\section*{Second-order permittivity of a porous film: a wrong use of the factor $1/3$}

\subsection*{Premises}

Two linear, locally isotropic phases; static fields; no free charge. The pores have relative permittivity $1$ and volume fraction $p$. The matrix has $k_m>1$, and the contrast is $\Delta=k_m-1$. The film is treated as a bulk medium without surface terms: a periodic cell, large compared with the pores. The film normal is $z$.

Angle brackets denote cell averages. Fourier convention: $f(\mathbf r)=\sum_{\mathbf q}f_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$, with $\hat{\mathbf q}=\mathbf q/|\mathbf q|$. Write the local permittivity as $k(\mathbf r)=k_{\rm av}+\delta k(\mathbf r)$, with $\langle\delta k\rangle=0$. Its mean and, by Parseval's theorem, its variance are
\begin{equation}
k_{\rm av}=p+(1-p)k_m,\qquad
\sigma^2=\langle\delta k^2\rangle=\sum_{\mathbf q\ne0}|\delta k_{\mathbf q}|^2=p(1-p)\Delta^2 .
\label{eq:moments}
\end{equation}
The effective tensor $K$ is defined by $\langle\mathbf D\rangle=\varepsilon_0K\mathbf E_0$, where $\mathbf E_0=\langle\mathbf E\rangle$. Along a unit vector $\mathbf n$, $K_n=\mathbf n\cdot K\mathbf n$.

Numerical case: a model of porous methylsilsesquioxane with an assumed static $k_m=2.7$ and an assumed porosity $p=0.2$. Then $k_{\rm av}=2.360$ and $\sigma^2=0.462$. All numbers below belong to this model.

\subsection*{The attempt (wrong)}

Task: find $K_z$ for aligned pores, either straight columns along $z$ or flat layers normal to $z$.

Put $\mathbf E=\mathbf E_0+\mathbf e$, with $\mathbf e$ curl-free and of zero mean. To first order in $\Delta$, Gauss's law $\nabla\cdot(k\mathbf E)=0$ reads $k_{\rm av}\nabla\cdot\mathbf e=-\mathbf E_0\cdot\nabla\delta k$. Since $\mathbf e_{\mathbf q}$ is parallel to $\mathbf q$,
\begin{equation}
\mathbf e_{\mathbf q}=-\frac{\delta k_{\mathbf q}}{k_{\rm av}}\,\hat{\mathbf q}\,(\hat{\mathbf q}\cdot\mathbf E_0)+O(\Delta^2).
\label{eq:field}
\end{equation}
Insert this in $\langle\mathbf D\rangle/\varepsilon_0=k_{\rm av}\mathbf E_0+\langle\delta k\,\mathbf e\rangle$, with $\mathbf E_0$ along $z$:
\begin{equation}
K_z=k_{\rm av}-\frac{1}{k_{\rm av}}\sum_{\mathbf q\ne0}|\delta k_{\mathbf q}|^2\,\hat q_z^2+O(\Delta^3).
\label{eq:sum}
\end{equation}
Replace $\hat q_z^2$ by its average over the unit sphere:
\begin{equation}
\sum_{\mathbf q\ne0}|\delta k_{\mathbf q}|^2\,\hat q_z^2=\frac13\sum_{\mathbf q\ne0}|\delta k_{\mathbf q}|^2=\frac{\sigma^2}{3}\qquad\text{(wrong)}.
\label{eq:fault}
\end{equation}
With the abbreviation $k_{1/3}=k_{\rm av}-\sigma^2/(3k_{\rm av})$, the answer is
\begin{equation}
K_z=k_{1/3}+O(\Delta^3)\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
It assigns $k_{1/3}=2.295$ to columns and layers alike. The same replacement gives the same value along $x$ and $y$.

\subsection*{The symptom}

Both geometries can be solved to all orders in $\Delta$.

Columns: $k$ does not depend on $z$. A uniform field along $z$ is curl-free and satisfies $\nabla\cdot(k\mathbf E)=0$, so it is the solution:
\begin{equation}
K_z^{\rm col}=k_{\rm av}.
\label{eq:col}
\end{equation}
The attempt predicts a reduction caused by a field fluctuation that vanishes here.

Layers: $k$ depends on $z$ alone, so $D_z$ is uniform. Averaging $E_z=D_z/(\varepsilon_0k)$ gives
\begin{equation}
K_z^{\rm lay}=\left(p+\frac{1-p}{k_m}\right)^{-1}=k_{\rm av}-\frac{\sigma^2}{\tilde k},\qquad \tilde k=1+p\Delta .
\label{eq:lay}
\end{equation}
If \eqref{eq:wrong} held, its error divided by $\Delta^2$ would vanish as $\Delta\to0$. Instead,
\begin{equation}
\lim_{\Delta\to0}\frac{k_{1/3}-K_z}{p(1-p)\Delta^2}=
\begin{cases}-1/3&\text{columns},\\ +2/3&\text{layers}.\end{cases}
\label{eq:symptom}
\end{equation}
The error is of the same order as the term that was calculated. No third-order remainder can absorb it.

\subsection*{The faulty line}

Equations \eqref{eq:field} and \eqref{eq:sum} stand. The fault is \eqref{eq:fault}. The sum weights each direction by $|\delta k_{\mathbf q}|^2$, whereas the average over the sphere weights all directions equally. For columns the whole weight lies in the plane $q_z=0$, where $\hat q_z^2=0$. For layers it lies on the $q_z$ axis, where $\hat q_z^2=1$. Isotropy of each phase does not imply isotropy of their arrangement.

\subsection*{The mended derivation}

Define $\Gamma$ by $(\Gamma\mathbf f)_{\mathbf q}=\hat{\mathbf q}(\hat{\mathbf q}\cdot\mathbf f_{\mathbf q})$ for $\mathbf q\ne0$ and $(\Gamma\mathbf f)_0=0$. It is an orthogonal projector, so it does not increase the norm $\langle|\mathbf f|^2\rangle^{1/2}$. The field equations become $\Gamma\mathbf e=\mathbf e$ and $\Gamma(k\mathbf E)=0$. With $u=\delta k/k_{\rm av}$ they give $\mathbf e=-\Gamma u(\mathbf E_0+\mathbf e)$. Iterate, with each operator acting on everything to its right:
\begin{equation}
K_n=k_{\rm av}+\sum_{m=1}^{\infty}\big\langle\delta k\;\mathbf n\cdot(-\Gamma u)^m\mathbf n\big\rangle .
\label{eq:series}
\end{equation}
Let $\eta=\max|u|=\max(p,1-p)\,\Delta/k_{\rm av}$. By the Cauchy--Schwarz inequality, term $m$ is at most $\sigma^2\eta^{m-1}/k_{\rm av}$ in magnitude. The series therefore converges for $\eta<1$. Keep the term $m=1$ with its directional weights:
\begin{equation}
K_n=k_{\rm av}-N_n\frac{\sigma^2}{k_{\rm av}}+R_n,\qquad
N_n=\frac{1}{\sigma^2}\sum_{\mathbf q\ne0}|\delta k_{\mathbf q}|^2(\hat{\mathbf q}\cdot\mathbf n)^2 ,
\label{eq:right}
\end{equation}
\begin{equation}
|R_n|\le\frac{\sigma^2}{k_{\rm av}}\,\frac{\eta}{1-\eta}=O(\Delta^3).
\label{eq:rem}
\end{equation}
The factor $N_n$ is independent of $\Delta$: it is a property of the geometry. From \eqref{eq:moments} and $|\hat{\mathbf q}|=1$,
\begin{equation}
0\le N_n\le1,\qquad N_x+N_y+N_z=1 .
\label{eq:trace}
\end{equation}
Columns have $N_z=0$ and layers have $N_z=1$, which reproduces \eqref{eq:col} and \eqref{eq:lay} through second order.

For a statistically isotropic film the three factors are equal, so each is $1/3$:
\begin{equation}
k_{\rm eff}=k_{\rm av}-\frac{p(1-p)(k_m-1)^2}{3k_{\rm av}}+O\big((k_m-1)^3\big).
\label{eq:iso}
\end{equation}
Under this premise, pore shape and connectivity drop out through second order. For an anisotropic film, \eqref{eq:trace} shows that $k_{1/3}$ is the second-order value of the mean $(K_x+K_y+K_z)/3$. A check of that mean would miss the slip.

Intermediate shapes: stretch an isotropic pattern by a factor $a$ along $z$, so that spheres become spheroids of aspect ratio $a$. The porosity and the Fourier coefficients are unchanged, while $q_z\to q_z/a$. The direction cosine $\mu$ of the unstretched wave vector is uniformly weighted, hence
\begin{equation}
N_z=\int_0^1\frac{\mu^2\,d\mu}{\mu^2+a^2(1-\mu^2)},\qquad N_x=N_y=\frac{1-N_z}{2}.
\label{eq:stretch}
\end{equation}
$N_z$ falls monotonically from $1$ at $a\to0$ to $0$ at $a\to\infty$, passing $1/3$ at $a=1$.

\subsection*{Size of the error}

Let $K_n^{(2)}$ be \eqref{eq:right} without $R_n$. The slip contributes
\begin{equation}
k_{1/3}-K_n^{(2)}=\Big(N_n-\frac13\Big)\frac{\sigma^2}{k_{\rm av}},\qquad \frac{\sigma^2}{k_{\rm av}}=0.196.
\label{eq:err}
\end{equation}
The table gives this error as a percentage of $K_n^{(2)}$. All patterns are isotropic in the film plane, and the two aspect ratios are assumed.

\begin{center}
\begin{tabular}{lccccc}
\hline
Pores & $N_z$ & $K_z^{(2)}$ & $K_x^{(2)}$ & error, $z$ (\%) & error, $x$ (\%)\\
\hline
columns & $0$ & $2.360$ & $2.262$ & $-2.8$ & $1.4$\\
$a=2$ & $0.174$ & $2.326$ & $2.279$ & $-1.3$ & $0.7$\\
isotropic & $1/3$ & $2.295$ & $2.295$ & $0$ & $0$\\
$a=0.5$ & $0.527$ & $2.257$ & $2.314$ & $1.7$ & $-0.8$\\
layers & $1$ & $2.164$ & $2.360$ & $6.0$ & $-2.8$\\
\hline
\end{tabular}
\end{center}

In each anisotropic row the errors along and across the normal have opposite signs.

The curves of $K_z^{(2)}$ and $K_x^{(2)}$ meet the constant $k_{1/3}$ only at $a=1$; elsewhere they lie on opposite sides of it, with $K_z^{(2)}$ twice as far away. They are plotted against the aspect ratio $a$ from \eqref{eq:right} and \eqref{eq:stretch}, at fixed $k_m=2.7$ and $p=0.2$. As the pores go from flat to elongated, $K_z^{(2)}$ rises from the layer limit $2.164$ toward the column limit $k_{\rm av}=2.360$, a dependence on shape that the attempt misses entirely.

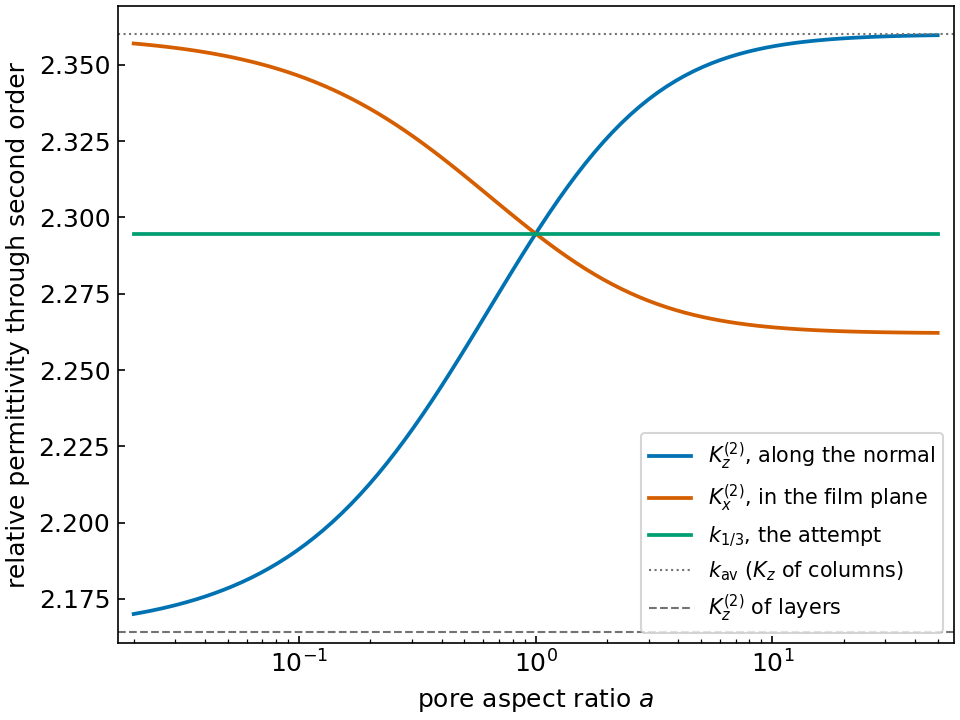

Truncation is a separate error. Here $\eta=0.576<1$, so \eqref{eq:series} converges although $\Delta=1.7$ exceeds $1$, and $|R_n|\le0.266$.

For columns, $R_z=0$: the whole shortfall of $0.065$ is due to the slip. For layers, \eqref{eq:lay} gives $2.015$, and the wrong answer is too high by $0.280$, or $13.9$\,\%. Of this difference, $0.131$ comes from the slip and the larger part, $0.149$, from truncation.

For isotropic films, the Hashin--Shtrikman theorem gives $k_-\le k_{\rm eff}\le k_+$, with
\begin{equation}
k_-=k_{\rm av}-\frac{\sigma^2}{\tilde k+2},\qquad
k_+=k_{\rm av}-\frac{\sigma^2}{\tilde k+2k_m}.
\label{eq:hs}
\end{equation}
Assemblages of coated spheres attain both bounds: closed pores in matrix shells give $k_+$, and matrix cores in connected pore shells give $k_-$. Both bounds agree with \eqref{eq:iso} through second order, and
\begin{equation}
k_+-k_-=\frac29\,p(1-p)\Delta^3+O(\Delta^4),
\end{equation}
so the microstructure of an isotropic film does enter at third order. In the model, $k_-=2.222$ and $k_+=2.291$. The second-order value $2.295$ lies above both. It overestimates the permittivity of an isotropic film with these $k_m$ and $p$ by between $0.14$\,\% and $3.3$\,\%.